Exponential reach through a chain of floating gates: limits and scaling

Result

A charge change on the nth neighbour along the bit line shifts the threshold of cell 0 by r^|n| times the shift it causes in the neighbour's own threshold, where

r = [C_t − √(C_t² − 4C_x²)] / (2C_x).

Model and derivation

The chain is infinite and its cells are identical. Each floating gate couples by C_x to its two nearest floating gates, by C_c to its own control gate, and otherwise to electrodes at fixed potential. All capacitances are constant. C_t is the sum of all capacitances at one node, so C_t = C_0 + 2C_x, where C_0 > 0 includes C_c. A cell is at threshold when its floating gate reaches a fixed potential. While one cell is read, the other control gates stay at fixed voltages and the other floating gates keep their charge.

For changes v_m in floating-gate potential, q_m in charge and u_m in control-gate voltage,

C_t v_m − C_x(v_{m−1} + v_{m+1}) = q_m + C_c u_m.

A unit source at site n gives v_m = g r^|m−n|. Away from the source this requires r + 1/r = C_t/C_x, and the bounded solution is the root with r < 1 given above. At the source, g = 1/(C_t − 2C_x r) = 1/√(C_t² − 4C_x²).

Now put charge ΔQ on cell n and read cell 0. Threshold requires v_0 = 0:

g(r^|n| ΔQ + C_c u_0) = 0, so u_0 = −r^|n| ΔQ/C_c.

Reading cell n itself gives u_n = −ΔQ/C_c. The ratio of the two shifts is r^|n|.

Dimensional analysis

The ratio has no dimension, and ΔQ and C_c cancel from it. What remains is the index n and one ratio of capacitances, κ = C_x/C_t, with 0 < κ < 1/2. Raising C_t at fixed C_x is therefore the same limit as lowering C_x at fixed C_t.

The cell period p enters when the index is turned into a length. With r = e^(−q), the shift falls by a factor e over λ = p/q. At fixed κ, λ is proportional to p, while the reach 1/q counted in cells does not change.

Weak coupling: κ → 0

Write the root condition as r = κ(1 + r²). Inserting r ≈ κ on the right gives

r = κ + κ³ + …
r^n = κ^n (1 + nκ² + …) for n ≥ 1 and nκ² ≪ 1.

The leading law κ^n is too small by the factor (1 + r²)^n. This factor reaches e at n* = 1/ln(1 + r²) ≈ 1/κ², which marks the crossover in n.

Strong coupling: κ → 1/2

Here the small parameter is δ = C_0/C_x = 1/κ − 2. The root condition becomes 2 cosh q = 2 + δ, or 2 sinh(q/2) = √δ. Expanding the inverse,

q = √δ (1 − δ/24 + …)
r = 1 − √δ + δ/2 − …
λ = p √(C_x/C_0) (1 + δ/24 + …).

For n ≪ 1/√δ the shift is nearly flat, r^n ≈ 1 − n√δ. It has fallen by a factor e at n = 1/q ≈ 1/√δ.

Sum over all neighbours

If every neighbour on both sides has the same own shift, the total relative to that shift is

S = 2r/(1 − r) = √[(1 + 2κ)/(1 − 2κ)] − 1.

Weak coupling: S = 2κ + 2κ² + …
Strong coupling: S = 2/√δ − 1 + √δ/4 + …

The 2κ² term comes from the two second neighbours.

Crossover in κ

The leading forms are q ≈ ln(1/κ) and q ≈ √(1/κ − 2). Both exceed the true q, because r > κ and 2 sinh(q/2) > q. The smaller one is therefore the better estimate. They are equal at κ = 0.267, where both give 1.32 and the true q is 1.24.

The two leading forms are compared with the full q as functions of κ. Both lie above it: ln(1/κ) is the closer one to the left of the crossover and √(1/κ − 2) to the right. Towards κ = 1/2 the full q and the strong-coupling form fall to zero together, while ln(1/κ) stays finite.

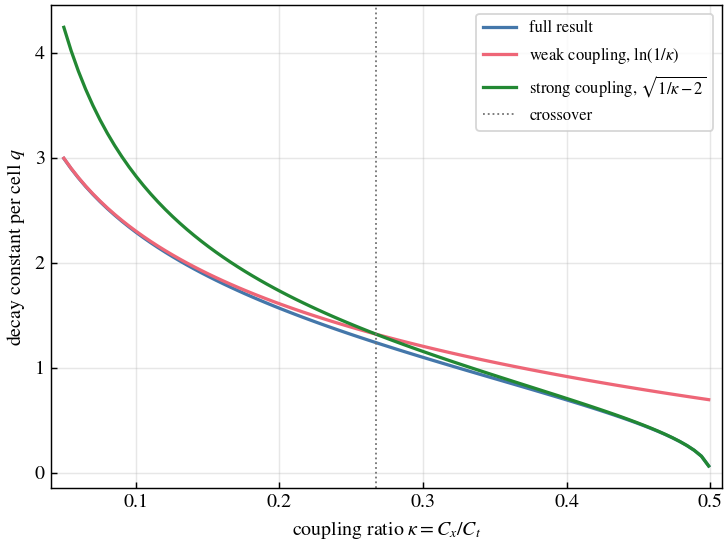

A second marker is a reach of one cell, q = 1, which occurs at κ = 1/(2 cosh 1) = 0.324.

Numbers for a 20 nm array

Take κ = 0.10 and read 20 nm as the half-pitch along the bit line, so p = 40 nm. The own shift of each disturbing cell is an assumed 2 V.

• C_0/C_x = 8; κ lies below the crossover.
• r = 0.1010, which is 1.02 percent above κ; the leading correction κ² predicts 1 percent.
• q = 2.29, so λ = 17.4 nm.
• First neighbour, one side: 202 mV.
• Second neighbour, one side: 20.4 mV.
• Third neighbour, one side: 2.06 mV.
• All neighbours, both sides: S = 0.225, or 449 mV.
• The shift equals a chosen level of 1 mV at n = ln(own shift/level)/q = 3.32. The fourth neighbour is the first one below it.
• The crossover index is n* = 98.5, where r^n* = 8.8 × 10⁻⁹⁹.

These voltages belong to the model with the assumed own shift; the ratios follow from κ alone.